# Which local bitline length minimises the read energy of an SRAM column?

## Question

I have an SRAM column of 512 rows and want to divide its bitline hierarchically. The rows are split into equal segments of $n$ rows. Each segment has its own short local bitline, and one global bitline runs along the whole column and picks up the result. Both kinds of line swing over the full supply.

If I make the segments short, the local line is light, but many segment drivers hang on the global line. If I make them long, it is the other way round. So there should be a best $n$. How do I derive it from the charge taken out of the supply, what happens if the two swings differ, and what do I do when the formula gives a length that doesn't divide the number of rows?

## Answer

For $N$ rows, the energy drawn from the supply per access is least at

$$
n^*=\sqrt{\frac{N\,c_j\,V_g}{c_l\,V_l}} ,
$$

where $c_l$ is the local bitline capacitance per cell, $c_j$ the load that each segment puts on the global bitline, and $V_l$, $V_g$ are the local and global swings. With full swing on both lines the voltages cancel and $n^*=\sqrt{Nc_j/c_l}$. The derivation follows, then the rule for lengths that divide $N$, and finally your column in numbers.

### 1. Premises

1. The column has $N$ rows in $N/n$ equal segments. An access selects one row, and hence one segment.
2. Each local bitline has the capacitance $n c_l$. The share $c_l$ contains one cell's junction and the local wire along one cell.
3. The global bitline has the capacitance $Nc_w+(N/n)c_j$. Here $c_w$ is the global wire capacitance per row. The load $c_j$ is the junction of one segment's pull-down transistor, together with any extra wire needed to cross the boundary of that segment.
4. All these capacitances are independent of voltage and of $n$, and they are taken to nodes at fixed potential.
5. Before an access, all lines are precharged to $V_{DD}$. During the access, the selected local line falls by $V_l$. It controls a driver that makes the global line fall by $V_g$. The driver separates the two lines, so no charge passes between them. The swings satisfy $0<V_l\le V_{DD}$ and $0<V_g\le V_{DD}$.
6. The precharge switches are off while the lines fall. Afterwards they restore both lines to $V_{DD}$ from the supply $V_{DD}$.
7. The local lines of the unselected segments stay at $V_{DD}$, and leakage is left out.

The energy $E$ below is the energy delivered by the supply to the bitlines of one column in one complete cycle of discharge and precharge. Decoders, wordlines and the internal nodes of the driver are outside this account. Their energy is taken to be independent of $n$, so adding it would shift $E(n)$ by a constant and leave the position of the minimum unchanged.

### 2. What one falling line costs the supply

Take a line of capacitance $C$ that falls from $V_{DD}$ to $V_{DD}-V$. By premise 6 the supply is disconnected during the fall, so it delivers nothing.

During precharge, the line voltage $v$ rises from $V_{DD}-V$ back to $V_{DD}$. The current from the supply is $i=C\,dv/dt$, and the supply delivers the power $V_{DD}\,i$. Therefore

$$
E_{\text{line}}=\int V_{DD}\,i\,dt
=V_{DD}\,C\int_{V_{DD}-V}^{V_{DD}}dv
=C\,V\,V_{DD}. \tag{1}
$$

The resistance of the precharge switch has dropped out, because the integral depends on the end voltages alone.

The energy balance confirms the factor. While the line recharges, its stored energy rises by

$$
\int_{V_{DD}-V}^{V_{DD}}C\,v\,dv
=C\left(V_{DD}V-\tfrac12V^2\right).
$$

The voltage across the switch is $V_{DD}-v$, so the switch dissipates

$$
\int (V_{DD}-v)\,i\,dt
=C\int_{V_{DD}-V}^{V_{DD}}(V_{DD}-v)\,dv
=\tfrac12CV^2 .
$$

The two amounts add up to $CVV_{DD}$, as in (1). The stored part is dissipated in the next discharge, so the heat released over a full cycle equals the energy supplied.

Equation (1) is linear in the swing. It becomes $CV_{DD}^2$ when $V=V_{DD}$. For a partial swing the product is $VV_{DD}$ and not $V^2$, because the charge $CV$ is taken from a source at the potential $V_{DD}$.

### 3. The energy of the column

One local line and the global line move in each access. Equation (1) applies to each of them.

- For the selected local line, $C=nc_l$ and $V=V_l$, which gives $V_{DD}V_l\,nc_l$.
- For the global line, $C=Nc_w+Nc_j/n$ and $V=V_g$, which gives $V_{DD}V_g(Nc_w+Nc_j/n)$.

The sum is

$$
E(n)=V_{DD}\left[V_l\,n\,c_l+V_g\left(Nc_w+\frac{Nc_j}{n}\right)\right]. \tag{2}
$$

The first term grows in proportion to $n$, since a longer segment attaches more cells to the line that moves. The last term falls as $1/n$, since longer segments mean fewer drivers on the global line. The wire term $V_{DD}V_gNc_w$ does not contain $n$: the global wire spans all the rows however they are grouped.

### 4. The minimum

Treat $n$ for the moment as a positive real number. Write

$$
a=V_lc_l,\qquad b=V_gNc_j .
$$

The part of the bracket in (2) that depends on $n$ is $an+b/n$. Completing the square gives

$$
an+\frac bn=\left(\sqrt{an}-\sqrt{\frac bn}\right)^2+2\sqrt{ab}, \tag{3}
$$

because the cross term of the square is $-2\sqrt{an}\sqrt{b/n}=-2\sqrt{ab}$, which the added term cancels.

The square is never negative, and it vanishes if and only if $an=b/n$. This has one positive solution, $n=\sqrt{b/a}$. Hence the minimum over all positive $n$ is unique and lies at

$$
\boxed{\,n^*=\sqrt{\frac ba}=\sqrt{\frac{N\,c_j\,V_g}{c_l\,V_l}}\,}. \tag{4}
$$

The derivative gives the same point and also shows the slope on either side:

$$
\frac{dE}{dn}=V_{DD}\left(a-\frac b{n^2}\right)
=V_{DD}V_lc_l\left(1-\frac{n^{*2}}{n^2}\right). \tag{5}
$$

It is negative for $n<n^*$ and positive for $n>n^*$.

A segment holds at least one row and at most $N$. The optimum (4) lies in this range if $1\le n^*\le N$, that is, if

$$
\frac1N\le\frac{c_jV_g}{c_lV_l}\le N .
$$

If the ratio is below this range, (5) is positive throughout $1<n<N$, and the best length is $n=1$. If it is above the range, (5) is negative throughout, and the best length is $n=N$. From here on, $1\le n^*\le N$ is assumed.

### 5. Reading the result

**Balance.** At $n^*$ the condition $an=b/n$ holds. The local line then costs as much as all the segment loads on the global line together. The global wire takes no part in this balance.

**Least energy.** Putting (3) with a vanishing square into (2) gives

$$
E_{\min}=V_{DD}\left[V_gNc_w+2\sqrt{N\,c_l\,c_j\,V_l\,V_g}\right]. \tag{6}
$$

The wire part grows as $N$, and the part that segmentation controls grows as $\sqrt N$.

**Unequal swings.** Equation (4) depends on the swings through $V_g/V_l$. Reducing the global swing at a fixed local swing makes the segment loads cheaper, so shorter segments become optimal. Reducing the local swing at a fixed global swing makes the cells cheaper, so longer segments become optimal.

**Full swing.** With $V_l=V_g=V_{DD}$, equations (4) and (6) become

$$
n^*=\sqrt{\frac{Nc_j}{c_l}},\qquad
E_{\min}=V_{DD}^2\left[Nc_w+2\sqrt{Nc_lc_j}\right]. \tag{7}
$$

The supply voltage scales the energy and leaves the optimal length unchanged.

**Data that do not discharge the lines.** Suppose that one value of the stored bit makes both lines fall and the other leaves both high. If the first value is read with probability $p>0$, the mean bitline energy is $pE(n)$. The factor $p$ multiplies every term, so $n^*$ is unchanged.

**Fixed load on the local line.** Let each local line carry an additional capacitance $c_0$ that does not depend on $n$, such as the input gate of its driver. By (1) this adds $V_{DD}V_lc_0$ to $E$. The derivative (5) does not change, and neither does $n^*$.

### 6. The price of missing the optimum

Set $r=n/n^*$. Then $an=r\sqrt{ab}$ and $b/n=\sqrt{ab}/r$, so

$$
E(n)-E_{\min}=V_{DD}\sqrt{N\,c_l\,c_j\,V_l\,V_g}\,\left(r+\frac1r-2\right). \tag{8}
$$

The expression is the same for $r$ and $1/r$. A segment twice too long therefore costs as much extra energy as one twice too short. What counts is the ratio to $n^*$, not the difference from it.

### 7. Lengths that divide the column

Equal segments require $n$ to be a divisor of $N$. To compare two permitted lengths $n_1<n_2$, subtract their energies:

$$
\begin{aligned}
E(n_2)-E(n_1)
&=V_{DD}\left[a(n_2-n_1)+b\left(\frac1{n_2}-\frac1{n_1}\right)\right]\\
&=V_{DD}V_lc_l\,(n_2-n_1)\left(1-\frac{n^{*2}}{n_1n_2}\right). 
\end{aligned}\tag{9}
$$

The second line uses $1/n_2-1/n_1=-(n_2-n_1)/(n_1n_2)$ and $b=a\,n^{*2}$. The longer segment wins if $n_1n_2<n^{*2}$, the shorter one wins if $n_1n_2>n^{*2}$, and they tie if the two sides are equal. The dividing point is the geometric mean of the two lengths.

Now let $N$ be a power of two, as in your column. Its divisors are the powers of two from 1 to $N$. With $n_1=m$ and $n_2=2m$, equation (9) says that doubling $m$ saves energy if and only if $m<n^*/\sqrt2$. So start at $m=1$ and double until this inequality fails. The length reached satisfies

$$
\frac{n^*}{\sqrt2}\le m<\sqrt2\,n^* . \tag{10}
$$

The lower bound is the stopping condition. For the upper bound, either the preceding length $m/2$ was still below $n^*/\sqrt2$, or $m=1$, which is less than $\sqrt2\,n^*$ because $n^*\ge1$. The doubling stops at $N$ at the latest, since $N\ge n^*>n^*/\sqrt2$. If the lower bound holds with equality, $m$ and $2m$ tie.

Equation (10) also limits the loss caused by rounding. In this range $r+1/r$ is at most $\sqrt2+1/\sqrt2=3/\sqrt2$. The part of the energy that depends on $n$ is proportional to $r+1/r$, and its least value corresponds to 2. Rounding to the best power of two therefore raises this part by at most the fraction $3/(2\sqrt2)-1$, which is 6.07 percent.

### 8. Does the division save energy at all?

Compare with one undivided bitline that has the same capacitance $c_l$ per cell and also swings by $V_{DD}$. By (1) it costs

$$
E_{\text{flat}}=V_{DD}^2\,Nc_l . \tag{11}
$$

Fixed loads at the ends of the lines are left out on both sides of this comparison. From (7), the divided column at $n^*$ costs less if

$$
N(c_l-c_w)>2\sqrt{Nc_lc_j}.
$$

The right side is positive, so this requires $c_l>c_w$. Both sides are then positive, and squaring and dividing by $N(c_l-c_w)^2$ gives

$$
N>N_c=\frac{4\,c_l\,c_j}{(c_l-c_w)^2}. \tag{12}
$$

The saving comes from replacing a line loaded by every cell with a global wire that has the smaller capacitance per row. The column must be long enough for this gain to pay for the local line and the segment loads.

### 9. Your column in numbers

Take $N=$ 512 and full swing on both lines. The following values are assumed parameters of a model column:

- supply voltage $V_{DD}=$ 0.8 V
- local capacitance per cell $c_l=$ 0.2 fF
- global wire capacitance per row $c_w=$ 0.1 fF
- global load per segment $c_j=$ 0.5 fF

Equation (7) gives $n^*=$ 35.8 rows. The window (10) runs from 25.3 to 50.6 rows, and the power of two inside it is 32. The column is therefore divided into 16 segments of 32 rows.

Equation (2) gives these energies per access for this length and its two neighbours:

| Rows per segment | Local line (fJ) | Segment loads (fJ) | Global wire (fJ) | Total (fJ) |
|---:|---:|---:|---:|---:|
| 16 | 2.05 | 10.24 | 32.77 | 45.06 |
| 32 | 4.10 | 5.12 | 32.77 | 41.98 |
| 64 | 8.19 | 2.56 | 32.77 | 43.52 |

The middle row has the lowest total. The bound (7) for a freely chosen real $n$ is 41.93 fJ, so rounding to 32 rows costs 0.14 percent of the bitline energy.

The total energy per access has a shallow minimum at $n^*$, where the rising cost of the local line meets the falling cost of the segment loads. The global wire contributes the same amount at every length. The curves show equation (2) against $n$, treated as continuous, for $N=$ 512 rows and full swing at $V_{DD}=$ 0.8 V, with $c_l=$ 0.2 fF, $c_w=$ 0.1 fF and $c_j=$ 0.5 fF held fixed.

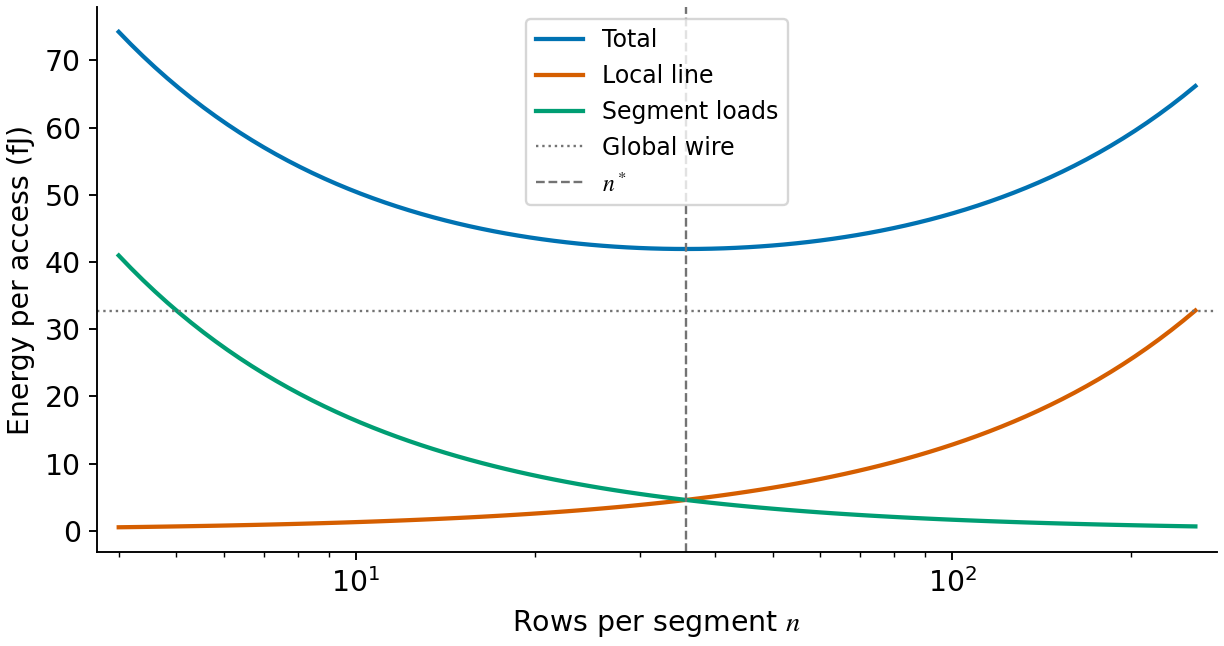

The threshold (12) is $N_c=$ 40 rows, which the column exceeds. An undivided bitline would take 65.54 fJ by (11). In this model, the division into segments of 32 rows lowers the bitline energy per access by 35.9 percent.